Dear colleague,

**Problem.** Treat your silica bead in water as a model sphere of diameter $2a$ = 2 µm in a liquid of assumed viscosity $\eta$ = 1 mPa s at $T$ = 300 K; the results are this model's. The optical trap has the potential $U=\tfrac12k(x-\lambda)^2$ with $k$ = 1 pN/µm. The bead is in equilibrium at $t=0$, and you then drag the centre as $\lambda=vt$ with $v$ = 1 µm/s. After 20 ms and after 1 s, what are the mean work, its standard deviation, the mean heat and the probability of negative work?

**Solution.** I take one-dimensional overdamped motion,

$$\gamma\dot x=-\partial_xU+\xi,\qquad \langle\xi(t)\xi(t')\rangle=2\gamma k_BT\,\delta(t-t'),$$

with zero-mean Gaussian noise $\xi$ independent of the initial position. For a no-slip sphere in creeping flow through an unbounded liquid, Stokes' law gives $\gamma=6\pi\eta a$.

The Stratonovich (midpoint) product $\circ$ obeys the ordinary chain rule, so $dU=\partial_\lambda U\,d\lambda+\partial_xU\circ dx$. The work you do on the bead and the heat it gives to the bath are defined by

$$dW=\partial_\lambda U\,d\lambda,\qquad dQ=(\gamma\dot x-\xi)\circ dx=-\partial_xU\circ dx.$$

Each of your trajectories therefore obeys the first law, $dU=dW-dQ$.

The displacement $y=x-vt$ satisfies $\dot y=-y/\tau-v+\xi/\gamma$ with $\tau=\gamma/k$, so

$$y(t)=y_0e^{-t/\tau}-v\tau(1-e^{-t/\tau})+\frac1\gamma\int_0^te^{-(t-u)/\tau}\xi(u)\,du.$$

In equilibrium $y_0$ is Gaussian with zero mean and variance $k_BT/k$. Hence $\langle y(t)\rangle=-v\tau(1-e^{-t/\tau})$, and for $s\ge s'$ the covariance of $y(s)$ and $y(s')$ is

$$C(s,s')=\frac{k_BT}{k}e^{-(s+s')/\tau}+\frac{2k_BT}{\gamma}\int_0^{s'}e^{-(s+s'-2u)/\tau}du=\frac{k_BT}{k}e^{-(s-s')/\tau}.$$

Since $\partial_\lambda U=-ky$, you obtain the work from a position record as $W=-kv\int_0^ty\,ds$. Its mean and variance are

$$\langle W\rangle=\gamma v^2\left[t-\tau(1-e^{-t/\tau})\right],$$

$$\operatorname{var}W=2k^2v^2\int_0^tds\int_0^sds'\,C(s,s')=2k_BT\langle W\rangle.$$

The variance of $y$ stays constant, so the mean energy change comes from the lag alone, and the first law gives the heat:

$$\langle\Delta U\rangle=\tfrac12kv^2\tau^2(1-e^{-t/\tau})^2,\qquad\langle Q\rangle=\langle W\rangle-\langle\Delta U\rangle.$$

Being linear in $y_0$ and $\xi$, the work is Gaussian. Integrating its density over negative values gives

$$P(W<0)=\tfrac12\operatorname{erfc}\sqrt{\frac{\langle W\rangle}{4k_BT}}.$$

**Numbers.** Your data give $\gamma$ = 0.01885 pN s/µm, $\tau$ = 18.85 ms, $\gamma v^2$ = 18.85 pN nm/s and $k_BT$ = 4.14 pN nm. For the longer pull,

$\langle W\rangle$ = (18.85 pN nm/s) × (0.9812 s) = 18.5 pN nm = 4.47 $k_BT$.

The same formulas complete the answer:

| Quantity | $t$ = 20 ms | $t$ = 1 s |
|---|---|---|
| $\langle W\rangle$ (pN nm) | 0.145 | 18.5 |
| $\sqrt{\operatorname{var}W}$ (pN nm) | 1.09 | 12.4 |
| $\langle\Delta U\rangle$ (pN nm) | 0.0760 | 0.178 |
| $\langle Q\rangle$ (pN nm) | 0.0687 | 18.3 |
| $P(W<0)$ | 0.447 | 0.0676 |

In your short pull, about half of the mean work is stored in the trap, and the standard deviation exceeds the mean. In your long pull, the mean work goes mostly into heat, yet in 6.8 % of the runs the bead does net work on the trap. Both of your work histograms have the same ratio of variance to mean, $2k_BT$ = 8.28 pN nm.

The first law splits your mean work into stored energy and heat, and the plot follows all three, with the standard deviation of the work, against the pulling time for your bead at $k$ = 1 pN/µm, $v$ = 1 µm/s and $T$ = 300 K. For $t\ll\tau$ nearly all the mean work is stored in the trap, while for $t\gg\tau$ the stored energy levels off at $\tfrac12kv^2\tau^2$ = 0.178 pN nm and further work goes into heat. The mean work overtakes its standard deviation only when it reaches $2k_BT$, after about 0.46 s.

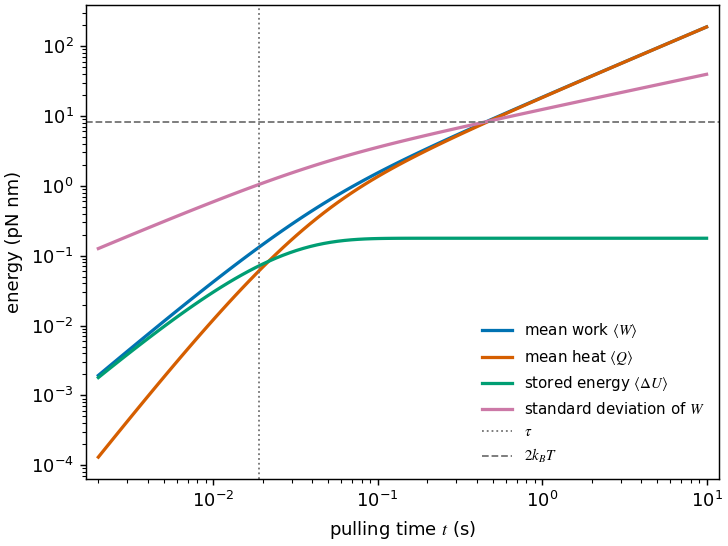

